# Time step for a monotone level-set growth model

I describe a growing film by a function $\phi(\mathbf x,t)$ with $\phi\le 0$ in the solid and $\phi>0$ in the open space. The growth speed $V>0$ is the same at every surface point and in every direction, and it is constant in time. The grid is square (cubic in three dimensions) with spacing $g$, and $d$ is the number of dimensions. I give $\phi$ the unit of length.

## Problem 1: from isotropic growth to an equation for $\phi$

After a time $\tau$ the film consists of all points within a distance $V\tau$ of the old film. Let every level set of $\phi$ move by this same rule. Find $\phi$ at time $t+\tau$, and the differential equation it obeys where $\phi$ is smooth.

**Solution.** A point $\mathbf x$ belongs to the new film if some point $\mathbf x+\mathbf z$ with $|\mathbf z|\le V\tau$ belonged to the old one. That is the same as saying that the smallest old value of $\phi$ in this ball is at most zero. Applying the rule to every level gives

$$\phi(\mathbf x,t+\tau)=\min_{|\mathbf z|\le V\tau}\phi(\mathbf x+\mathbf z,t).$$

Where $\phi$ is twice continuously differentiable, I expand it in the ball:

$$\phi(\mathbf x+\mathbf z,t)=\phi(\mathbf x,t)+\mathbf z\cdot\nabla\phi+O(\tau^2).$$

The linear term is smallest when $\mathbf z$ has length $V\tau$ and points against the gradient. Its value there is $-V\tau|\nabla\phi|$. Subtracting $\phi(\mathbf x,t)$, dividing by $\tau$ and letting $\tau\to0$ gives

$$\frac{\partial\phi}{\partial t}+V|\nabla\phi|=0.$$

The sign fits the convention: $\phi$ falls with time, so the region $\phi\le0$ grows.

## Problem 2: the discrete update

At one node let $u$ be the value of $\phi$, and let $u_i^-$ and $u_i^+$ be the values at its two neighbours along axis $i$. Define the backward and forward differences

$$a_i=\frac{u-u_i^-}{g},\qquad b_i=\frac{u_i^+-u}{g}.$$

Apply the minimum rule of Problem 1 to a piecewise linear interpolant through these values, for a time step $\Delta t$.

**Solution.** I take the interpolant

$$L(\mathbf z)=u+\sum_{i=1}^d \ell_i(z_i),\qquad \ell_i(s)=\begin{cases}a_i s,& s\le0\\ b_i s,& s\ge0.\end{cases}$$

It reproduces $u$ at $\mathbf z=0$ and the neighbour values at $z_i=\pm g$. Its linear pieces are continued as far as the ball reaches. Now I set

$$p_i=\max(a_i,\,-b_i,\,0),\qquad P=\Big(\sum_{i=1}^d p_i^2\Big)^{1/2}.$$

On the negative side $\ell_i(s)=-a_i|s|$, and on the positive side $\ell_i(s)=-(-b_i)|s|$. Both are at least $-p_i|s|$. With the Cauchy–Schwarz inequality,

$$L(\mathbf z)\ge u-\sum_i p_i|z_i|\ge u-P\,|\mathbf z|\ge u-V\Delta t\,P.$$

The bound is reached. If $P>0$, I choose $|z_i|=V\Delta t\,p_i/P$ and put each nonzero $z_i$ on the side that supplies the maximum in $p_i$. If $P=0$, I choose $\mathbf z=0$. The update is therefore

$$u^{\rm new}=u-V\Delta t\Big(\sum_{i=1}^d p_i^2\Big)^{1/2}.$$

This is the explicit first-order Godunov scheme. Each axis contributes one number, the larger of its two upwind differences $a_i$ and $-b_i$, or zero if neither is positive.

## Problem 3: dependence on the neighbours

Call the scheme monotone if $u^{\rm new}$ never decreases when any one of the old values $u,u_i^-,u_i^+$ is raised. Show that the neighbours impose no limit on $\Delta t$.

**Solution.** With $m_i=\min(u_i^-,u_i^+)$ the two differences combine into

$$p_i=\frac{q_i}{g},\qquad q_i=\max(u-m_i,\,0).$$

I also define the dimensionless step $\lambda=V\Delta t/g$, so that

$$u^{\rm new}=u-\lambda\,|\mathbf q|,\qquad |\mathbf q|=\Big(\sum_i q_i^2\Big)^{1/2}.$$

Raising a neighbour value cannot lower $m_i$. Hence it cannot raise $q_i$, and since all $q_i\ge0$ it cannot raise $|\mathbf q|$. So $u^{\rm new}$ does not decrease, whatever the value of $\Delta t\ge0$. Any restriction has to come from the central value $u$.

## Problem 4: a sufficient time step

Keep the neighbours fixed and raise $u$ by $\delta>0$. Find a condition on $\lambda$ under which $u^{\rm new}$ cannot decrease.

**Solution.** Each $q_i$ rises by some $e_i$ with $0\le e_i\le\delta$. It rises by the full $\delta$ if $u\ge m_i$ already, and by less if $u$ starts below $m_i$. The triangle inequality gives

$$|\mathbf q+\mathbf e|-|\mathbf q|\le|\mathbf e|\le\sqrt d\,\delta.$$

The new value therefore changes by at least

$$\delta-\lambda\sqrt d\,\delta=(1-\lambda\sqrt d)\,\delta.$$

This is not negative if $\lambda\le1/\sqrt d$. The argument uses no derivative, so it also covers the kinks where some $q_i$ switches on.

The factor is $\sqrt d$ because there is one term per axis. In two dimensions, with both $q_i$ positive, the slope is

$$\frac{\partial u^{\rm new}}{\partial u}=1-\lambda\,\frac{q_1+q_2}{\sqrt{q_1^2+q_2^2}},$$

and the fraction has its maximum $\sqrt2$ at $q_1=q_2$.

## Problem 5: the bound is sharp

Show that a larger step destroys monotonicity. Then show what a monotone step guarantees for the range of $\phi$.

**Solution.** I take equal lower neighbours on all axes, $m_i=m$, and $u>m$. Then $|\mathbf q|=\sqrt d\,(u-m)$ and

$$u^{\rm new}=(1-\lambda\sqrt d)\,u+\lambda\sqrt d\,m.$$

If $\lambda\sqrt d>1$, the coefficient of $u$ is negative, so raising $u$ lowers $u^{\rm new}$. Together with Problems 3 and 4 this proves that, for arbitrary grid data, the scheme is monotone if and only if

$$\boxed{\Delta t\le\frac{g}{V\sqrt d}}$$

For the guarantee, let $c$ be the smallest value in the stencil, meaning the node and its two neighbours along each axis. If all these values were equal to $c$, every $q_i$ would vanish and the update would return $c$. The actual values are at least $c$, so monotonicity gives $u^{\rm new}\ge c$. A node whose whole stencil is open space thus cannot turn into film within one step.

## Problem 6: a one-dimensional step in a two-dimensional cavity

I model the sealing of a cavity by Si$_3$N$_4$ in a two-dimensional cross-section, with $g=$ 10 nm and $V=$ 0.3 nm/s. Suppose I carry over the limit for $d=1$, which is $\Delta t=g/V$. Test it on two stencils. In stencil A all five values are 2 nm. Stencil B is the same except that its centre is higher by $g$, at 12 nm.

**Solution.** The trial step is 33.3 s, so $\lambda=1$. Stencil A is constant and keeps its central value of 2 nm. In stencil B both axes give $p_i=1$, hence $P=\sqrt2$ and

$$u^{\rm new}_B=u_B-V\Delta t\,\sqrt2 .$$

This equals −2.14 nm. B started at or above A everywhere, yet its centre ends below that of A. The value is also negative, so the node is declared solid although all five old values were positive. 

With $\Delta t=g/(V\sqrt2)$ instead, the same stencil gives $u_B^{\rm new}=u_B-g$, which is 2 nm. The centre lands on the level of its neighbours, and the order of A and B is kept.

The old central value $u$ is varied in the plot, while all neighbours stay at 2 nm, with $g=$ 10 nm and $V=$ 0.3 nm/s. Once $u$ exceeds the neighbour level, the new value still rises for half the trial step, stays constant for the largest monotone step, and falls for the full trial step. In the last case it eventually drops below zero, where the node is declared solid.

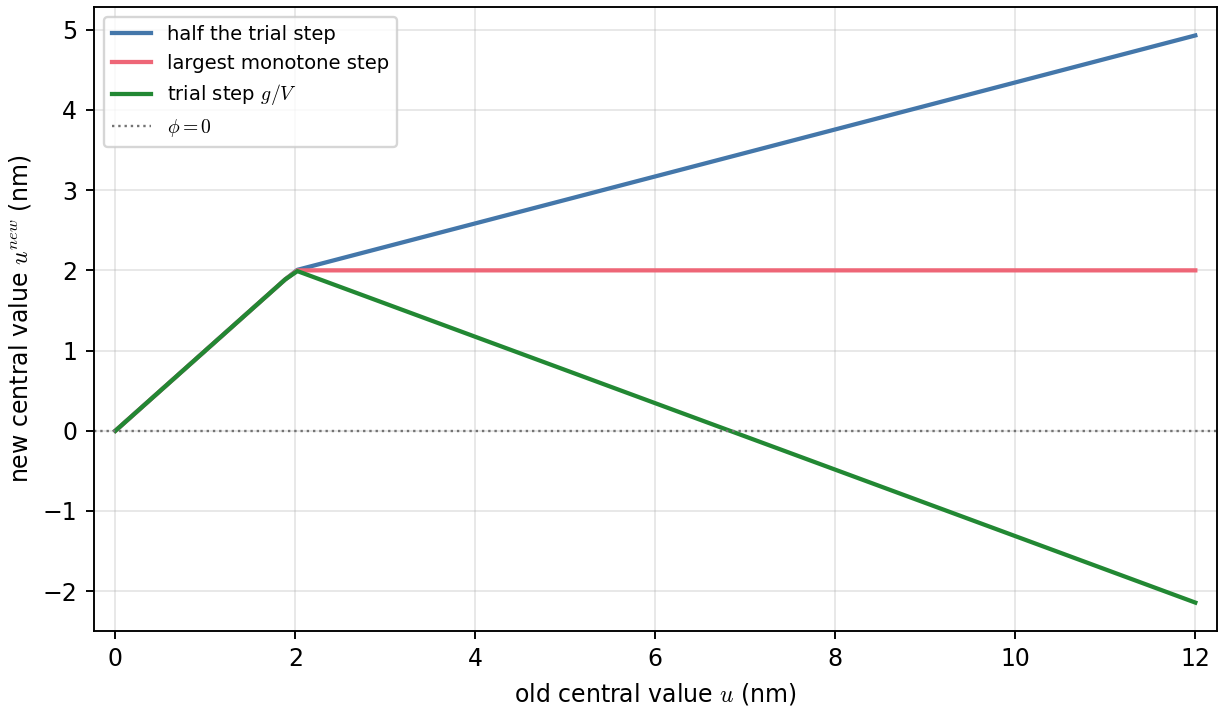

## Problem 7: the time step for the sealing run

Find the largest monotone step for the cavity of Problem 6. The opening is bounded by two parallel flat sidewalls a distance $w=$ 200 nm apart, and film grows on both. How many equal steps are needed to reach the closure time of the continuous model?

**Solution.** With $d=2$,

$$\Delta t_{\max}=\frac{g}{V\sqrt2}.$$

The inputs give $\Delta t_{\max}=$ 23.57 s. In one such step the film thickens by $V\Delta t_{\max}=g/\sqrt2$, or 7.07 nm.

Each of the two film surfaces moves at the speed $V$ and meets the other after the distance $b=w/2$, so the opening closes at

$$t_{\rm c}=\frac{b}{V},$$

which is 333 s. The number of steps is the smallest integer $N$ with $t_{\rm c}/N\le\Delta t_{\max}$. The ratio $t_{\rm c}/\Delta t_{\max}$ is 14.1, so $N=$ 15. I therefore run the model with

$$\Delta t=\frac{t_{\rm c}}{N},$$

that is, 22.2 s per step. For this choice $\lambda\sqrt2$ is 0.943, which is below 1, and every step of the run is monotone.